**Student:** My model memory cell rests for 3 hours at 298 K between cycles, and its tunnel oxide loses part of the trapped charge in each pause. I want to replace that pause by a short one at 358 K. Why can't I put a single activation energy into an Arrhenius factor and be done?

**Lecturer:** Your oxide has traps of many depths, so we first have to find which depths a pause empties. These are the premises.

- An electron in a trap of depth $E$ escapes at the rate $\nu e^{-E/kT}$. The attempt rate $\nu$ is the same for all depths and temperatures; we take the assumed value 10¹³ per second.
- An escaped electron is not recaptured, and $T$ is constant during the pause.
- At the start of the pause, $g(E)\,dE$ electrons per unit area sit at depths between $E$ and $E+dE$. This filling is the same at both temperatures.

$N(t,T)$ is the number per unit area still trapped after time $t$. The trapped charge has the magnitude $qN$, with $q$ the elementary charge.

### Problem 1: One depth

Find the probability that an electron at depth $E$ is still trapped after time $t$. Over what range of depths does this probability rise from $1/10$ to $9/10$?

**Solution.**

**Lecturer:** A constant escape rate gives exponential decay of the survival probability:
$$P=\exp\!\left(-\nu t\,e^{-E/kT}\right).$$
For $\nu t>1$, define the energy $E_0=kT\ln(\nu t)$. Then $\nu t=e^{E_0/kT}$, and
$$P=F(x)=\exp\!\left(-e^{-x}\right),\qquad x=\frac{E-E_0}{kT}.$$
Solving $F(x)=p$ gives $x=-\ln(-\ln p)$. The two requested values of $x$ therefore differ by
$$\Delta x=\ln\frac{\ln 10}{\ln(10/9)},$$
which is 3.08. At 298 K this is an energy range of 79.2 meV.

**Student:** So time and temperature don't enter through $E_0$ alone? There is another $kT$ in the denominator of $x$.

**Lecturer:** Correct. $E_0$ sets the position of the border between emptied and filled traps, and $kT$ sets its width. A scaling law in $E_0$ needs a spectrum that is insensitive to this width.

### Problem 2: A flat spectrum

Let $g(E)=g_0$ for $0<E<E_m$ and zero elsewhere. Find $N(t,T)$ when $\nu t\gg1$ and $E_m-E_0\gg kT$, and bound the terms that are dropped.

**Solution.**

**Lecturer:** Substitute $u=e^{-(E-E_0)/kT}$, so that $dE=-kT\,du/u$. The lower edge $E=0$ becomes $b=\nu t$, and the upper edge becomes $a=e^{-(E_m-E_0)/kT}$:
$$N=g_0\int_0^{E_m}F\,dE=g_0kT\int_a^b\frac{e^{-u}}{u}\,du.$$
Euler's constant $\gamma$ has the representation
$$\gamma=\int_0^1\frac{1-e^{-u}}{u}\,du-\int_1^\infty\frac{e^{-u}}{u}\,du.$$
With it, the integral splits without approximation into
$$\int_a^b\frac{e^{-u}}{u}\,du=-\ln a-\gamma+\int_0^a\frac{1-e^{-u}}{u}\,du-\int_b^\infty\frac{e^{-u}}{u}\,du.$$
Since $1-e^{-u}\le u$, the third term lies between $0$ and $a$. The last integral is smaller than $e^{-b}/b$. Under the stated conditions both are dropped. With $-\ln a=(E_m-E_0)/kT$ we get
$$N=g_0\,(E_m-E^*),\qquad E^*=kT\left[\ln(\nu t)+\gamma\right].$$
For an assumed upper edge of 1.7 eV and your pause, $a$ is 1.9 × 10⁻¹². The marker energy $E^*$ is 1.02 eV, and a fraction 0.399 of the charge remains.

**Student:** I expected $kT\ln(\nu t)$. Does the extra $\gamma kT$ come from the flat shape?

**Lecturer:** Replace the flat shape by a smooth one and see whether it survives.

### Problem 3: A smooth, broad spectrum

Let $g$ be continuous, vanish for $E\le0$ and at large $E$, and have a slope bounded by $|g'|\le M$. Write $G(E)=\int_E^\infty g(E')\,dE'$ for the number of electrons deeper than $E$. Show that
$$\left|N-G(E^*)\right|\le\frac{\pi^2}{12}M(kT)^2 .$$

**Solution.**

**Lecturer:** Because $g=-G'$, integration by parts moves the derivative to $F$. The boundary terms vanish, since $F\to0$ at one end and $G\to0$ at the other:
$$N=\int_{-\infty}^{\infty}G(E_0+kTx)\,f(x)\,dx,\qquad f(x)=F'(x)=e^{-x-e^{-x}}.$$
The function $f$ is positive and integrates to 1, so $N$ is an average of $G$ with weight $f$. To find the mean and variance of $x$, set $u=e^{-x}$:
$$\int_{-\infty}^{\infty}e^{-sx}f(x)\,dx=\int_0^\infty u^s e^{-u}\,du=\Gamma(1+s),$$
$$\ln\Gamma(1+s)=-\gamma s+\frac{\pi^2}{12}s^2+\dots$$
The logarithm of such an average begins with $-s\,(\text{mean})+\tfrac12s^2\,(\text{variance})$. The mean is therefore $\gamma$ and the variance $\pi^2/6$.

Now expand $G$ about the mean position, $E_0+\gamma kT=E^*$. With $y=x-\gamma$,
$$G(E^*+kTy)=G(E^*)-g(E^*)\,kTy+R,\qquad |R|\le\tfrac12M(kTy)^2.$$
The linear term averages to zero. The average of $y^2$ is $\pi^2/6$, which gives the stated bound.

**Student:** A bound with an unknown $M$ doesn't tell me what "broad" means.

**Lecturer:** Take a definite model spectrum containing $N_0$ electrons, centred at $E_c$ with half-width $w$:
$$g(E)=\frac{N_0}{2w}\left[1+\cos\frac{\pi(E-E_c)}{w}\right],\qquad |E-E_c|<w,$$
and zero outside. Its steepest slope is $M=\pi N_0/(2w^2)$, so
$$\frac{|N-G(E^*)|}{N_0}\le\frac{\pi^3}{24}\left(\frac{kT}{w}\right)^2.$$
"Broad" means that $kT/w$ is small. With the assumed values $E_c=$ 1.1 eV and $w=$ 0.6 eV, the bound at 358 K is 0.0034.

**Student:** Then what becomes of the simpler statement that $N$ depends on $kT\ln(\nu t)$?

**Lecturer:** It is the leading order. The largest value of $g$ is $N_0/w$, so replacing $E^*$ by $E_0$ changes $G/N_0$ by at most $\gamma kT/w$. This also vanishes as $kT/w\to0$, but as the first power instead of the second. In the broad limit the remaining fraction becomes a function of $kT\ln(\nu t)$; the next order turns this variable into $kT[\ln(\nu t)+\gamma]$.

### Problem 4: Equal recovery at two temperatures

A pause $t_1$ at $T_1$ and a pause $t_2$ at $T_2$ are to leave the same charge. Find $t_2$ to the order $N=G(E^*)$. Does it matter if $\gamma$ is dropped?

**Solution.**

**Lecturer:** Where $g>0$, $G$ decreases strictly. Equal values of $G$ then require equal marker energies:
$$T_1\left[\ln(\nu t_1)+\gamma\right]=T_2\left[\ln(\nu t_2)+\gamma\right].$$
With $r=T_1/T_2$ and $c=e^\gamma$, this gives
$$t_2=\frac{(c\nu t_1)^{r}}{c\nu}.$$
At leading order in the energy, $\gamma$ drops out and the condition reads $T_1\ln(\nu t_1)=T_2\ln(\nu t_2)$. Its solution is $(\nu t_1)^r/\nu$, which is the previous $t_2$ multiplied by $e^{\gamma(1-r)}$.

**Student:** You just showed that $\gamma kT$ disappears against $w$. Why carry it further?

**Lecturer:** It disappears in the remaining fraction, but the factor $e^{\gamma(1-r)}$ in the time contains no $w$. For your two temperatures it is 1.10, however broad the spectrum.

**Student:** And the term you dropped in Problem 3? Couldn't it change the time by just as much?

**Lecturer:** Equal $N$ allows the two values of $G(E^*)$ to differ by at most the sum of their bounds. Let $g_{\min}>0$ be the smallest value of $g$ between the two markers. The markers then differ by at most
$$\frac{\pi^2}{12}\,\frac{M}{g_{\min}}\,k^2\left(T_1^2+T_2^2\right).$$
Dividing by $kT_2$ gives the possible error in $\ln t_2$. If the spectrum is stretched at fixed shape, with the markers kept at a fixed relative position inside it, then $M\propto1/w^2$ and $g_{\min}\propto1/w$. The error falls as $1/w$, while the factor from $\gamma$ stays. The formula with $\gamma$ is therefore the broad-spectrum limit for the time.

### Problem 5: The acceleration factor

Write $A=t_1/t_2$ in Arrhenius form. How does it depend on the length of the pause, and how does $t_2$ depend on the assumed $\nu$?

**Solution.**

**Lecturer:** At equal recovery both pauses have the same $E^*$, so $\ln(c\nu t_1)=E^*/kT_1$ and $\ln(c\nu t_2)=E^*/kT_2$. Subtracting,
$$A=\exp\!\left[\frac{E^*}{k}\left(\frac1{T_1}-\frac1{T_2}\right)\right]=(c\nu t_1)^{1-r}.$$

**Student:** That is an Arrhenius factor with one activation energy. Wasn't that my proposal?

**Lecturer:** It has one activation energy for one pause. That energy is $E^*=kT_1\ln(c\nu t_1)$, and it grows with $t_1$. A pause that is ten times longer has an acceleration factor larger by $10^{1-r}$, which is 1.47 here.

**Student:** You assumed $\nu$. If it is wrong by a factor of ten, is my hot pause also wrong by ten?

**Lecturer:** The solution of Problem 4 gives $t_2\propto\nu^{r-1}$ at fixed $t_1$. Raising $\nu$ tenfold multiplies $t_2$ by $10^{r-1}$, which is 0.680.

### Problem 6: Pauses of hours between cycles

(a) Find the pauses at 358 K that replace room-temperature pauses of 1, 3 and 10 hours at 298 K. Check the middle one with the smooth spectrum of Problem 3.

(b) Now let $n=$ 10 cycles each be followed by a pause of 3 hours. Each cycle adds the same new filling $g(E)$, takes no time and leaves earlier electrons undisturbed. Does the hot pause from (a), used after every cycle, give the same final charge?

(c) Find hot pauses that do.

**Solution.**

**Lecturer:** For (a), insert the pauses into the formulas of Problems 4 and 5.

| Pause at 298 K (h) | $E^*$ (eV) | Pause at 358 K (s) | $A$ |
|---|---|---|---|
| 1 | 0.994 | 5.49 | 656 |
| 3 | 1.02 | 13.7 | 788 |
| 10 | 1.05 | 37.3 | 965 |

For the check, integrate $gF$ over the smooth spectrum numerically, without the expansion. The remaining fraction is 0.6274 after 3 hours at 298 K and 0.6271 after 13.7 s at 358 K. These numbers belong to the model with its assumed $\nu$, $E_c$ and $w$.

At 358 K the charge falls to a given level sooner than at 298 K, as the numerically integrated $N/N_0$ shows when plotted against the length of a single pause, with $\nu=$ 10¹³ per second, $E_c=$ 1.1 eV and $w=$ 0.6 eV held fixed. The pauses $t_2$ and $t_1$ of 13.7 s and 3 hours reach nearly the same level. On the logarithmic time axis the horizontal gap between the curves widens towards longer pauses, so no single acceleration factor fits them all.

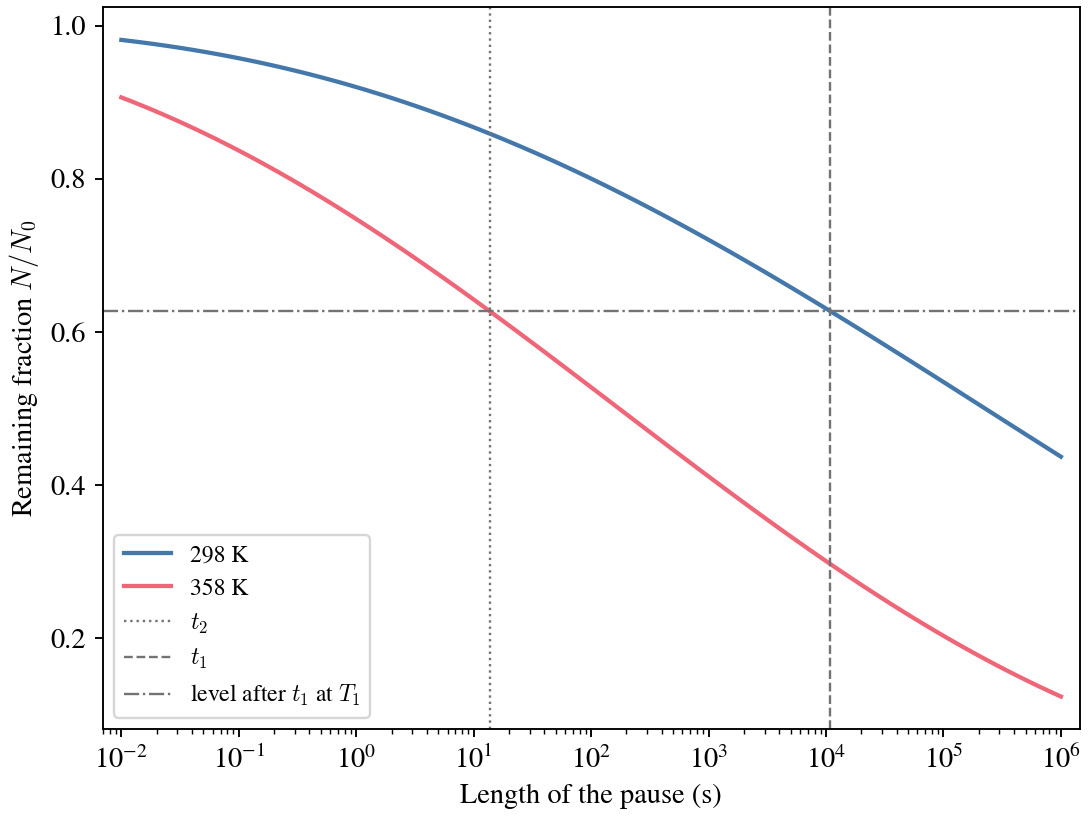

**Student:** Then (b) must be yes. Every pause is matched, so why wouldn't the sequence be?

**Lecturer:** Electrons from an early cycle live through several pauses. Count cycles backwards from the end: the filling from cycle $j$ has the age $jt_1$ in the cold sequence and $jt_2$ in the hot one. Its markers are
$$E^*_{\text{cold}}=E^*+kT_1\ln j,\qquad E^*_{\text{hot}}=E^*+kT_2\ln j.$$
They agree for $j=1$. For every older filling the hot marker lies deeper, so the hot sequence removes more.

The flat spectrum of Problem 2 shows how much. Adding $g_0(E_m-E^*_{\text{cold}})$ over all cycles gives
$$N_{\text{cold}}=g_0\left[n(E_m-E^*)-kT_1\ln n!\right],$$
because $\sum_{j=1}^n\ln j=\ln n!$. The hot sum has $T_2$ in place of $T_1$ in the last term, and therefore
$$N_{\text{cold}}-N_{\text{hot}}=g_0\,k(T_2-T_1)\ln n!.$$
With the assumed $E_m$, this is 1.2 percent of $N_{\text{cold}}$. The answer to (b) is no.

**Student:** Could I shorten all the hot pauses by one common factor?

**Lecturer:** That could match the total for one spectrum, but not each filling. A common factor shifts all hot markers by the same energy, so the difference $E^*_{\text{hot}}-E^*_{\text{cold}}$ still changes by $k(T_2-T_1)\ln j$ between the youngest filling and the $j$th, and it cannot vanish for all of them. For (c), match the ages instead. A cold age $jt_1$ corresponds to the hot age
$$\frac{(c\nu jt_1)^r}{c\nu}=j^r t_2.$$
The $j$th pause from the end must supply the difference between two successive ages:
$$d_j=t_2\left[j^r-(j-1)^r\right].$$
Since $0<r<1$, these differences decrease with $j$, so the sequence begins with its shortest pause and ends with $t_2$. For your cycles the first hot pause is 7.82 s and the last is 13.7 s.

The sum telescopes to $n^rt_2$. Thus 30 hours of pauses at 298 K are replaced by 93.1 s at 358 K.

**Student:** May I stop halfway and compare the two cells there?

**Lecturer:** No. After the first pause, the hot cell has rested for $d_n<t_2$, so its marker is shallower than that of the cold cell. The schedule matches the markers of all fillings at the end of the last pause, for which it was constructed.